Appendix: The occupation derivative of the Hartree–Fock energy

A.1 Premises and notation

The electrons are nonrelativistic and move in the field of fixed point nuclei. Atomic units are used, with lengths in bohr and energies in hartree (E_h). The repulsion between the nuclei is a constant and is omitted. The Hermitian one-electron operator h is the sum of the kinetic energy −∇²/2 and the attraction to the nuclei. The variable x collects position and spin, and an integral over x includes the sum over spin. For a finite set of orthonormal spin orbitals φ_p we write

h_pq = ⟨φ_p|h|φ_q⟩,

⟨pq|tu⟩ = ∫∫ φ_p*(x₁) φ_q*(x₂) (1/r₁₂) φ_t(x₁) φ_u(x₂) dx₁ dx₂,

V_pq = ⟨pq||pq⟩ = ⟨pq|pq⟩ − ⟨pq|qp⟩,

where r₁₂ is the distance between the two electrons. Complex conjugation and interchange of x₁ and x₂ show that V_pq is real and symmetric. For p = q the direct and exchange terms are the same integral. Hence

V_pq = V_qp,  V_pp = 0.  (A1)

Premise 1. Each spin orbital carries an occupation 0 ≤ n_p ≤ 1, and the energy is defined as

W = Σ_p n_p h_pp + (1/2) Σ_pq n_p n_q V_pq.  (A2)

When every occupation is 0 or 1, the Slater–Condon rules identify W with the energy expectation value of the determinant of the occupied orbitals. For other occupations (A2) is the definition of the Hartree–Fock energy used here.

Premise 2. The orbitals are varied within a set that does not depend on the occupations. Two kinds of set are treated. In the first, the orbitals are arbitrary orthonormal functions in a linear space, which may be the whole one-electron space or the span of a fixed basis. In the second, they are smooth functions of real parameters θ_k and are orthonormal for all values of these parameters.

Premise 3. One occupation, n_i = n, runs from 0 to 1 while the others are held fixed. We write W(n, φ) for (A2), with φ standing for all the orbitals. There is a branch φ(n) on which W is stationary with respect to the allowed orbital variations. The branch is differentiable for 0 < n < 1 and continuous at both ends. Both properties refer to the norm (⟨ψ|ψ⟩ + ⟨∇ψ|∇ψ⟩)^(1/2), in which the kinetic and Coulomb integrals are continuous.

The self-consistent energy is the value of W on this branch:

E(n) = W(n, φ(n)).  (A3)

At n = 0 the orbital φ_i drops out of W, and it is then defined as the limit along the branch.

A.2 Linearity at frozen orbitals

The Coulomb and exchange operators of orbital q act on a function ψ as

(J_q ψ)(x₁) = ψ(x₁) ∫ |φ_q(x₂)|² (1/r₁₂) dx₂,

(K_q ψ)(x₁) = φ_q(x₁) ∫ φ_q*(x₂) ψ(x₂) (1/r₁₂) dx₂.

Both are Hermitian, and V_pq = ⟨φ_p|J_q − K_q|φ_p⟩. The Fock operator for the given occupations is

F = h + Σ_q n_q (J_q − K_q).  (A4)

With F_pq = ⟨φ_p|F|φ_q⟩, we define the orbital energy as the diagonal element

ε_p = F_pp = h_pp + Σ_q n_q V_pq.  (A5)

By (A1) the term q = p vanishes, so at fixed orbitals ε_p does not depend on its own occupation n_p.

Now collect the terms of (A2) that contain n_i = n. The one-electron sum gives n h_ii. The double sum gives (n/2) Σ_(q≠i) n_q V_iq from p = i and an equal amount from q = i, by the symmetry of V. The remaining term, n² V_ii/2, is zero. Therefore

W(n, φ) = W(0, φ) + n ε_i(φ),  (A6)

where ε_i(φ) is (A5) evaluated with the orbitals φ. At frozen orbitals the energy is thus a linear function of n, with

∂W/∂n = ε_i,  ∂²W/∂n² = 0.  (A7)

Stationarity has not been used, so (A6) and (A7) hold for any orthonormal orbitals. The linearity concerns one occupation at a time. If two different occupations change by Δn_i and Δn_j, the same collection of terms gives

ΔW = ε_i Δn_i + ε_j Δn_j + V_ij Δn_i Δn_j,

with the orbital energies taken before the change.

A.3 The stationarity conditions

Let each orbital change by δφ_p at fixed occupations, and let c.c. denote the complex conjugate of the preceding terms. To first order,

δh_pp = ⟨δφ_p|h|φ_p⟩ + c.c.,

δV_pq = ⟨δφ_p|J_q − K_q|φ_p⟩ + ⟨δφ_q|J_p − K_p|φ_q⟩ + c.c.

In the double sum of (A2), the two terms of δV_pq contribute equally after p and q are relabelled. This cancels the factor 1/2, and the operators combine into F:

δW = Σ_p n_p ⟨δφ_p|F|φ_p⟩ + c.c.  (A8)

Consider first variation in a linear space. For a fixed basis, F is understood below as its projection onto the span of that basis. Orthonormality is imposed with Lagrange multipliers λ_qp through the functional

L = W − Σ_pq λ_qp (⟨φ_p|φ_q⟩ − δ_pq),

where δ_pq is the Kronecker symbol. The overlap matrix is Hermitian, so a Hermitian matrix λ supplies one real multiplier for each independent real constraint and makes L real. The variation δL must vanish both for δφ_p and for δφ_p multiplied by the imaginary unit. The coefficient of ⟨δφ_p| therefore vanishes separately from its complex conjugate:

n_p F φ_p = Σ_q λ_qp φ_q.  (A9)

Projection onto φ_q gives λ_qp = n_p F_qp. Since both λ and F are Hermitian, we also have λ_qp = λ_pq* = n_q F_qp. Subtraction yields

(n_p − n_q) F_qp = 0.  (A10)

The Fock operator thus has no matrix element between orbitals of different occupation. Suppose that n_i is nonzero and differs from every other occupation, as it does when 0 < n_i < 1 and the others are 0 or 1. Then λ_qi vanishes for q ≠ i, and division of (A9) by n_i gives

F φ_i = ε_i φ_i.  (A11)

Under these conditions the diagonal element (A5) is an eigenvalue of F, and the corresponding multiplier is λ_ii = n_i ε_i.

For a parametrised family the stationarity conditions are ∂W/∂θ_k = 0 for every k. In that case ε_i keeps its meaning as the diagonal element (A5), and (A11) will not be needed.

A.4 The derivative along the stationary branch

Let a prime denote d/dn along the branch. The energy (A3) depends on n explicitly and through the orbitals. The explicit derivative is given by (A7), and the orbital contribution by (A8) with φ_p′ in place of δφ_p:

E′ = ε_i + T,  T = Σ_p n_p ⟨φ_p′|F|φ_p⟩ + c.c.  (A12)

For variation in a linear space, insert (A9) into T:

T = Σ_pq λ_qp ⟨φ_p′|φ_q⟩ + Σ_pq λ_qp* ⟨φ_q|φ_p′⟩.

This step is valid in a fixed basis as well, because by Premise 2 the derivative φ_p′ lies in the span of the basis. In the second sum, use λ_qp* = λ_pq and interchange the labels p and q. The two sums then combine into

T = Σ_pq λ_qp (⟨φ_p′|φ_q⟩ + ⟨φ_p|φ_q′⟩) = Σ_pq λ_qp d⟨φ_p|φ_q⟩/dn.

The overlaps equal δ_pq at every n, so T = 0.

For a parametrised family, the chain rule gives T = Σ_k (∂W/∂θ_k) θ_k′, and each term vanishes by stationarity. For both kinds of set, therefore,

dE/dn_i = ε_i(n_i).  (A13)

This is the Janak-type relation of Hartree–Fock theory. Here ε_i(n_i) is (A5) evaluated with the self-consistent orbitals belonging to the occupation n_i. The proof uses Premises 1 to 3, so it applies to saddle points of W as well as to minima.

A.5 The ionisation energy as an integral

By Premise 3, E(n) and ε_i(n) are continuous on the closed interval from 0 to 1. The fundamental theorem of calculus applied to (A13) gives, for 0 < m ≤ 1,

E(0) − E(m) = −∫₀^m ε_i(n) dn.  (A14)

Let all other occupations be 0 or 1, with N − 1 of them equal to 1. The stationarity conditions pass to the ends of the branch by continuity. The ends are therefore Hartree–Fock solutions with N electrons (n = 1) and N − 1 electrons (n = 0). The ΔSCF ionisation energy is defined as the difference of these two separately self-consistent energies, I = E(0) − E(1). Setting m = 1 gives

I = −∫₀¹ ε_i(n) dn.  (A15)

The state of the ion in (A15) is the one to which the branch leads. For variation in a linear space, (A11) also passes to the limits. Then ε_i(1) is a canonical occupied orbital energy of the N-electron solution, and ε_i(0) is an unoccupied orbital energy of the ion.

To separate the effect of orbital relaxation, return to arbitrary fixed values of the other occupations and freeze the orbitals at φ(m). By (A6), emptying orbital i then costs

W(0, φ(m)) − E(m) = −m ε_i(m).

For m = 1 this is Koopmans' theorem. Define the relaxation energy as R = W(0, φ(m)) − E(0), the energy released when the frozen orbitals are replaced by φ(0). Subtraction and use of (A14) give

E(0) − E(m) = −m ε_i(m) − R,  (A16)

R = ∫₀^m [ε_i(n) − ε_i(m)] dn.  (A17)

A.6 Curvature and bounds

For a parametrised family, define the Hessian A and the vector g by

A_kl = ∂²W/∂θ_k∂θ_l,  g_k = ∂²W/∂θ_k∂n = ∂ε_i/∂θ_k,

and suppose that A is nonsingular on the branch. Differentiating the conditions ∂W/∂θ_k = 0 along the branch gives Aθ′ + g = 0, so θ′ = −A⁻¹g. Since ε_i has no explicit dependence on n, differentiation of (A13) gives

E″ = ε_i′ = Σ_k g_k θ_k′ = −gᵀA⁻¹g.  (A18)

The whole curvature thus comes from the response of the orbitals, and it is negative or zero when A is positive definite. If ε_i′ is continuous from 0 to m, integration of (A17) by parts gives

R = −∫₀^m n E″(n) dn.  (A19)

Bounds for either kind of set follow from one further premise.

Premise 4. At each n, the orbitals φ(n) give the lowest value of W in the allowed set.

The orbitals φ(n) are admissible trial orbitals at any other occupation m. Premise 4 and (A6) then imply

E(m) ≤ W(m, φ(n)) = E(n) + (m − n) ε_i(n).  (A20)

The graph of E lies on or below each of its tangents, so E is concave in n_i. The tangents are the frozen-orbital energy lines. Applying (A20) once with n = 0, and once with the two occupations 0 and m interchanged, gives

ε_i(m) ≤ [E(m) − E(0)]/m ≤ ε_i(0).  (A21)

By (A16), the left inequality is the statement R ≥ 0. For m = 1 and integer values of the other occupations, (A21) becomes

−ε_i(0) ≤ I ≤ −ε_i(1).  (A22)

Under Premises 1 to 4 the Koopmans value is therefore an upper bound on the ΔSCF ionisation energy.

A.7 Illustration: the hydrogen atom with fractional charge

Take h = −∇²/2 − 1/r, with occupation a in a spin-up orbital and b in a spin-down orbital. The electron number is N = a + b ≤ 1, and the net charge Q = 1 − N lies between 0 and 1. As a model, we assume that both spin orbitals have the normalised spatial part

χ(r) = (ζ³/π)^(1/2) exp(−ζr),

with one variational exponent ζ > 0. The spin functions make the two orbitals orthogonal for every ζ, so this is a parametrised family in the sense of Premise 2.

The kinetic energy of χ is ζ²/2 and its nuclear attraction energy is −ζ. The exchange integral between opposite spins vanishes. By Gauss's law, the density χ² produces the repulsive potential

v(r) = [1 − (1 + ζr) exp(−2ζr)]/r.

The interaction between the two orbitals is then

V_↑↓ = ∫₀^∞ 4πr² χ² v dr = ζ − ζ/4 − ζ/8 = cζ,  c = 5/8.

Equations (A2) and (A5) become

W = N(ζ²/2 − ζ) + c a b ζ,  ε_↑ = ζ²/2 − ζ + c b ζ.  (A23)

For N > 0, W is a parabola in ζ with second derivative N. Its stationary point is therefore the minimum, and Premise 4 holds. Solving ∂W/∂ζ = 0 and substituting the root gives

ζ = 1 − c a b/N,  E = −Nζ²/2 = −N/2 + c a b − c²a²b²/(2N).  (A24)

The exponent is positive because ab/N ≤ N/4 ≤ 1/4.

The two sides of (A13) can now be found independently, with n_i = a. Since ∂(a²/N)/∂a = 1 − b²/N² at fixed b, differentiation of (A24) gives

dE/da = −1/2 + c b − (c²b²/2)(1 − b²/N²).  (A25)

Inserting the optimal exponent into the orbital energy in (A23) gives instead

ε_↑ = −1/2 + c b − (c²b²/2)(2a/N − a²/N²).

The two expressions agree, because 2a/N − a²/N² = 1 − (1 − a/N)² = 1 − b²/N². For the curvature, A = N and g = ζ − 1 + cb = cb²/N, so (A18) gives

d²E/da² = −c²b⁴/N³,  (A26)

which is also the derivative of (A25).

First let b = 0, so that Q = 1 − a. Then ζ = 1, E = −a/2 and ε_↑ = −1/2 over the whole range, with a = 0 taken as the limit. Minimisation over all normalised orbitals gives the same result: W = a h_↑↑ for any orbital, and χ with ζ = 1 is the ground state of h. The orbital does not relax, R vanishes, and the two bounds in (A22) coincide. Equation (A15) gives I = 1/2 E_h = 13.606 eV for the atom with a fixed nucleus.

Now hold b = 1/2 and let a run from 0 to 1/2, so that Q falls from 1/2 to 0. The two spin components repel each other through the term cabζ, and the orbital expands as a grows. Equations (A23), (A24) and (A26) give the following model values, with the last three columns in hartree.

a      Q      ζ          E           ε_↑         d²E/da²
0      1/2    1.00000    -0.25000    -0.18750    -0.19531
1/8    3/8    0.93750    -0.27466    -0.20508    -0.10000
1/4    1/4    0.89583    -0.30094    -0.21463    -0.05787
3/8    1/8    0.86607    -0.32816    -0.22038    -0.03644
1/2    0      0.84375    -0.35596    -0.22412    -0.02441

The neutral end point a = b = 1/2 lies 0.14404 E_h above the determinant with a = 1 and b = 0. The energy (A2) thus depends on how the electron is shared between the spins, and this second path illustrates (A14) with m = 1/2.

The difference of the end-point energies is E(0) − E(1/2) = 0.105957 E_h. Numerical integration of −ε_↑ from a = 0 to a = 1/2 gives 0.105957 E_h, in agreement with (A14). The mean slope of E is -0.21191 E_h, which lies between ε_↑(1/2) = -0.22412 E_h and ε_↑(0) = -0.18750 E_h, as (A21) requires.

The orbital energy ε_↑ is plotted against a at fixed b = 0.5, with horizontal lines at the mean slope of E and at its two bounds in (A21). The curve falls throughout, since E is concave, and by (A14) it encloses equal areas above and below the mean slope. With the orbitals frozen at a = 0.5, ε_↑ would stay on the lowest line, and by (A17) the area between the curve and that line is the relaxation energy R.

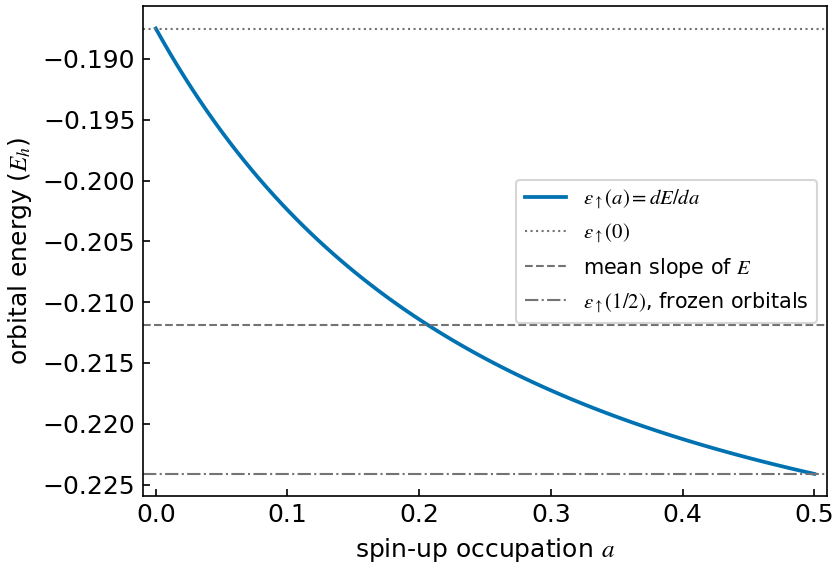

With the orbitals frozen at a = 1/2, removal of the spin-up half electron costs −ε_↑(1/2)/2 = 0.112061 E_h. By (A16), the excess over the self-consistent cost is the relaxation energy, R = 0.006104 E_h. Integrating the curvature (A26) according to (A19) gives the same value, 0.006104 E_h, or 0.166 eV.